# Thermal-spread limit of the direct ion flux at the floor of a circular via

## Result and conventions

Singly charged positive ions cross a collisionless sheath of voltage drop $V$ and enter a vertical circular via of depth $D$ and diameter $d$. The aspect ratio is $\rho=D/d$. The transverse velocities of the ions are Maxwellian with temperature $T$. The ratio of the direct ion flux density at the centre of the floor to the ion flux density at the open wafer surface is

$$
F_{\rm c}=1-\exp\!\left(-\frac{eV}{4kT\rho^{2}}\right).
$$

Here $e>0$ is the elementary charge, $k$ is the Boltzmann constant, and $V>0$ is the magnitude of the drop. The $z$ axis points from the plasma into the wafer along the via axis. A flux density is the number of ions that cross unit area of a horizontal plane per unit time. Direct flux consists of ions that reach the floor without touching the side wall.

## Premises

1. **Sheath.** The sheath is steady and laterally uniform. Its potential depends on $z$ alone and falls monotonically by $V$ from the sheath entrance to the wafer surface. There are no collisions, no ionisation and no magnetic field.
2. **Ions at the entrance.** All ions have mass $M$ and charge $+e$. Their transverse velocity $\mathbf v_\perp=(v_x,v_y)$ has a Maxwellian distribution with temperature $T$ and zero mean, independent of their axial velocity. Each ion has axial kinetic energy $E_0$ at the entrance. The result above is the limit $E_0\to0$ at fixed flux density; a distribution of $E_0$ is treated separately below.
3. **Via.** The via is a straight cylinder whose mouth lies in the plane of the wafer surface. The mouth plane is an equipotential, and the interior is free of fields and collisions. The ion flux through the mouth is therefore the same, per unit area, as at the open surface.

## Step 1: velocities at the wafer surface

By premise 1 the electric force points along $z$. Each ion thus keeps its transverse velocity while it crosses the sheath. Energy conservation along $z$ gives its axial speed $w$ at the wafer:

$$
\tfrac12Mw^2=E_0+eV .
$$

The force accelerates every ion toward the wafer, so none turns back. Since the flow is steady, laterally uniform and free of sources and losses, the flux density carried by each class of transverse velocity is the same through every horizontal plane of the sheath. The Maxwellian weights at the entrance consequently carry over to the wafer surface. With $\Gamma_0$ as the total flux density there,

$$
d\Gamma=\Gamma_0\,\frac{M}{2\pi kT}
\exp\!\left(-\frac{M(v_x^2+v_y^2)}{2kT}\right)dv_x\,dv_y .
$$

The prefactor normalises the integral over all transverse velocities to $\Gamma_0$.

## Step 2: which ions can reach the floor centre

Inside the via an ion moves in a straight line. It needs the time $D/w$ to descend from the mouth to the floor, and in this time it moves sideways by $\mathbf v_\perp D/w$. An ion that lands at the floor centre therefore crossed the mouth plane at the transverse position

$$
\mathbf r_{\rm m}=-\frac{D}{w}\,\mathbf v_\perp .
$$

Traced upward from the floor centre, the distance of this path from the axis grows linearly from zero to $|\mathbf r_{\rm m}|$. The path stays clear of the wall if $|\mathbf r_{\rm m}|<d/2$, and it is blocked if $|\mathbf r_{\rm m}|>d/2$. With $v_\perp=|\mathbf v_\perp|$, the condition for direct arrival is

$$
v_\perp<v_{\rm c},\qquad v_{\rm c}=\frac{w}{D}\,\frac{d}{2}=\frac{w}{2\rho}.
$$

The boundary $v_\perp=v_{\rm c}$ has zero area in the plane of transverse velocities and contributes nothing to the flux.

## Step 3: from the mouth to the floor

Consider a small floor element around the centre and one value of $\mathbf v_\perp$. The ions of this class that hit the element crossed the mouth plane in an element displaced by $-\mathbf v_\perp D/w$. This displacement is the same for all of them, so the two elements have equal area. As the element shrinks to the centre point, every class with $v_\perp<v_{\rm c}$ delivers to the floor the flux density that it has at the mouth. Every class with $v_\perp>v_{\rm c}$ delivers none.

The direct flux density at the floor centre is thus the integral of $d\Gamma$ over the disk $v_\perp<v_{\rm c}$. No further cosine factor enters, because $d\Gamma$ already refers to horizontal area at both planes.

## Step 4: the integral

In polar coordinates $dv_x\,dv_y=v_\perp\,dv_\perp\,d\varphi$. The angular integral gives $2\pi$, and hence

$$
F_{\rm c}=\frac{M}{kT}\int_0^{v_{\rm c}}
v_\perp\exp\!\left(-\frac{Mv_\perp^2}{2kT}\right)dv_\perp .
$$

The substitution $x=Mv_\perp^2/(2kT)$, with $dx=Mv_\perp\,dv_\perp/(kT)$, turns this into

$$
F_{\rm c}=\int_0^{Mv_{\rm c}^2/(2kT)}e^{-x}\,dx
=1-\exp\!\left(-\frac{Mv_{\rm c}^2}{2kT}\right).
$$

Insert $v_{\rm c}=w/(2\rho)$ and then $\tfrac12Mw^2=E_0+eV$:

$$
\frac{Mv_{\rm c}^2}{2kT}=\frac{Mw^2}{8kT\rho^2}
=\frac{E_0+eV}{4kT\rho^2}.
$$

In the limit $E_0\to0$ the exponent becomes

$$
a=\frac{eV}{4kT\rho^2},\qquad F_{\rm c}=1-e^{-a},
$$

which is the stated result. The ion mass has cancelled: at fixed energies, both $w$ and the thermal transverse speed scale as $M^{-1/2}$, so their ratio is independent of $M$.

## Step 5: bounds and the limiting aspect ratio

For $x>0$ the exponential satisfies $1-x<e^{-x}<1$. Integration from $0$ to $a$ gives

$$
a-\frac{a^2}{2}<F_{\rm c}<a .
$$

Both bounds, divided by $a$, tend to 1 as $a\to0$. At fixed $V$ and $T$, the direct flux at the centre of a deep via therefore approaches $eV/(4kT\rho^2)$ and falls as the inverse square of the aspect ratio.

The result can also be solved for the aspect ratio at which a chosen fraction $f$, with $0<f<1$, still arrives. From $e^{-a}=1-f$ it follows that

$$
\rho_f=\frac12\sqrt{\frac{eV}{kT\,\ln[1/(1-f)]}} .
$$

Since $F_{\rm c}$ decreases with $\rho$, a via with $\rho>\rho_f$ receives less than the fraction $f$ at its floor centre. To hold $f$ fixed while $\rho$ doubles, the ratio $V/T$ must rise fourfold.

## Step 6: thermal axial energy at the entrance

Premise 2 assigned one axial energy to all ions. Now let the ions enter the sheath from a half-Maxwellian in the axial velocity $u>0$, with the same temperature $T$. The flux carried by the interval $du$ is proportional to $u\exp[-Mu^2/(2kT)]\,du$. With $E_0=Mu^2/2$ and $dE_0=Mu\,du$, the normalised distribution of the flux over axial energy is

$$
g(E_0)\,dE_0=e^{-E_0/kT}\,\frac{dE_0}{kT}.
$$

The axial and transverse velocities are independent, so the fraction found in Step 4 may be averaged over $g$. With $x=E_0/(kT)$,

$$
F_{\rm th}=1-e^{-a}\int_0^\infty
\exp\!\left[-x\left(1+\frac{1}{4\rho^2}\right)\right]dx
=1-\frac{4\rho^2}{1+4\rho^2}\,e^{-a}.
$$

Subtraction of $F_{\rm c}$ gives the contribution of the thermal entrance energy:

$$
F_{\rm th}-F_{\rm c}=\frac{e^{-a}}{1+4\rho^2}.
$$

For $V=0$ the formula gives $F_{\rm th}=1/(1+4\rho^2)$. This agrees with the direct flux from an isotropic half-space distribution. Such a flux is weighted by $2\sin\theta\cos\theta\,d\theta$ over the polar angle $\theta$, and its integral up to the half-angle $\theta_{\rm m}$ of the mouth is $\sin^2\theta_{\rm m}$. With $\tan\theta_{\rm m}=1/(2\rho)$, this equals $1/(1+4\rho^2)$.

## Step 7: average over the whole floor

The fraction $F_{\rm c}$ refers to the centre point. The fraction $P$ of all ions entering the mouth that reach any part of the floor directly is a different quantity. It equals the floor-averaged direct flux density divided by $\Gamma_0$, because mouth and floor have equal area. It is derived here for $E_0\to0$.

An ion entering at a point of the mouth is displaced sideways by $s=v_\perp D/w$ on its way down. Set $t=s/d$. Then $v_\perp=wt/\rho$ and

$$
\frac{Mv_\perp^2}{2kT}=\frac{Mw^2t^2}{2kT\rho^2}=\frac{eV}{kT\rho^2}\,t^2=a(2t)^2 ,
$$

so that the probability density of $t$ is $8at\,e^{-4at^2}$.

The horizontal projection of the path is a straight segment. A disk is convex, so the path avoids the wall if both ends of the segment lie inside the disk of diameter $d$. For a given displacement, the allowed entry points fill the overlap of the mouth disk with a copy of itself shifted by $s$. This overlap consists of two equal circular segments of half-angle $\arccos t$. Divided by the disk area, it is

$$
q(t)=\frac{2}{\pi}\left(\arccos t-t\sqrt{1-t^2}\right),
\qquad 0\le t\le1,
$$

and it vanishes for $t>1$. Its derivative is $q'(t)=-(4/\pi)\sqrt{1-t^2}$. Integration by parts, with $q(0)=1$ and $q(1)=0$, gives

$$
P=\int_0^1 8at\,e^{-4at^2}q(t)\,dt
=1-\frac4\pi\int_0^1\sqrt{1-t^2}\;e^{-4at^2}dt .
$$

Put $t=\sin(\psi/2)$. Then $\sqrt{1-t^2}\,dt=\tfrac14(1+\cos\psi)\,d\psi$ and $2at^2=a(1-\cos\psi)$, so

$$
P=1-\frac{e^{-2a}}{\pi}\int_0^\pi(1+\cos\psi)\,e^{2a\cos\psi}\,d\psi
=1-e^{-2a}\left[I_0(2a)+I_1(2a)\right].
$$

The last step uses the integral representation $I_n(y)=\pi^{-1}\int_0^\pi e^{y\cos\psi}\cos(n\psi)\,d\psi$ of the modified Bessel functions for integer $n$.

The average lies below the centre value for every $a>0$. To see this, expand

$$
I_0(2a)+I_1(2a)=\sum_{j=0}^{\infty}\left[\frac{a^{2j}}{(j!)^2}+\frac{a^{2j+1}}{j!\,(j+1)!}\right].
$$

The coefficient of $a^n$ is $1/n!$ times the binomial coefficient $\binom{n}{\lfloor n/2\rfloor}$. This binomial coefficient is 1 for $n=0$ and $n=1$ and larger than 1 for $n\ge2$. The sum therefore exceeds $e^a$, and $P<1-e^{-2a}e^{a}=F_{\rm c}$.

## Numerical illustration: Cl$_2^+$ in a deep via

Take Cl$_2^+$ ions of mass 70.9 amu, a sheath drop of 200 V and a via with $\rho=$ 40. The transverse ion temperature is an assumed model parameter, $T=$ 600 K, which corresponds to $kT=$ 51.7 meV. The numbers below are results of this model, with $E_0\to0$ unless stated otherwise.

The ions reach the wafer with the axial speed $w=$ 23.3 km/s. Direct arrival at the floor centre requires a transverse speed below $v_{\rm c}=$ 292 m/s, while the thermal scale $\sqrt{2kT/M}$ is 375 m/s. The squared ratio of these two speeds is the exponent, $a=$ 0.604. The direct fraction at the floor centre follows as

$F_{\rm c}=1-e^{-a}=$ 0.454.

The aspect ratio at which half of the flux would arrive is $\rho_{1/2}=$ 37.4. The via is deeper than this limit, in accord with a centre fraction below one half. Averaged over the floor, the direct fraction is $P=$ 0.367. A thermal axial energy at the sheath entrance, as in Step 6, would raise the centre fraction by 8.5 × 10⁻⁵.

The plot below shows $F_{\rm c}$ and $P$ against the aspect ratio for $V=$ 200 V, $T=$ 600 K and $E_0\to0$, together with the deep-via limit $a=eV/(4kT\rho^2)$. The floor average lies below the centre value throughout, and both approach the inverse-square line as the via becomes deeper. The vertical line marks $\rho_{1/2}$, where the centre fraction is one half.

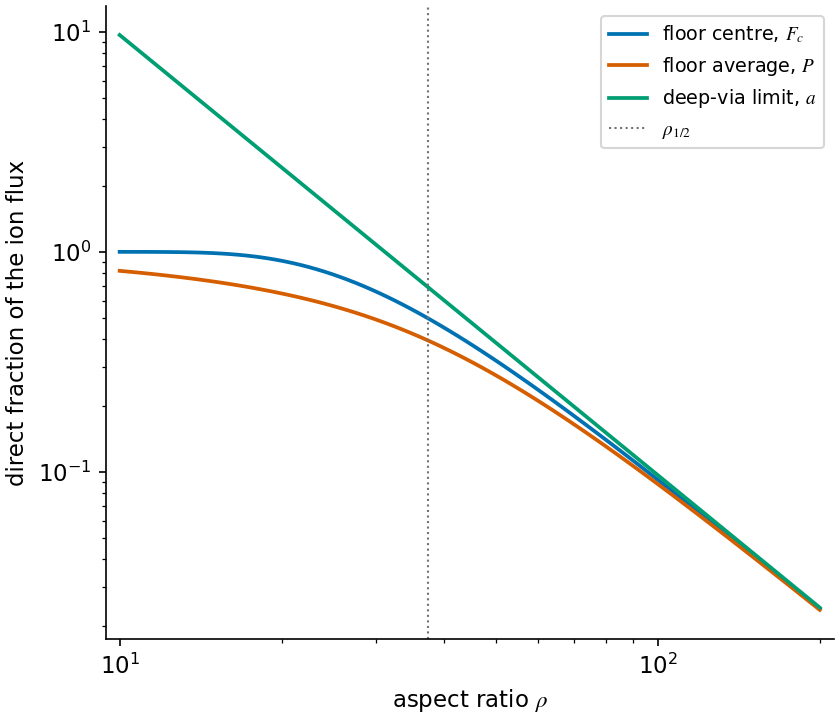

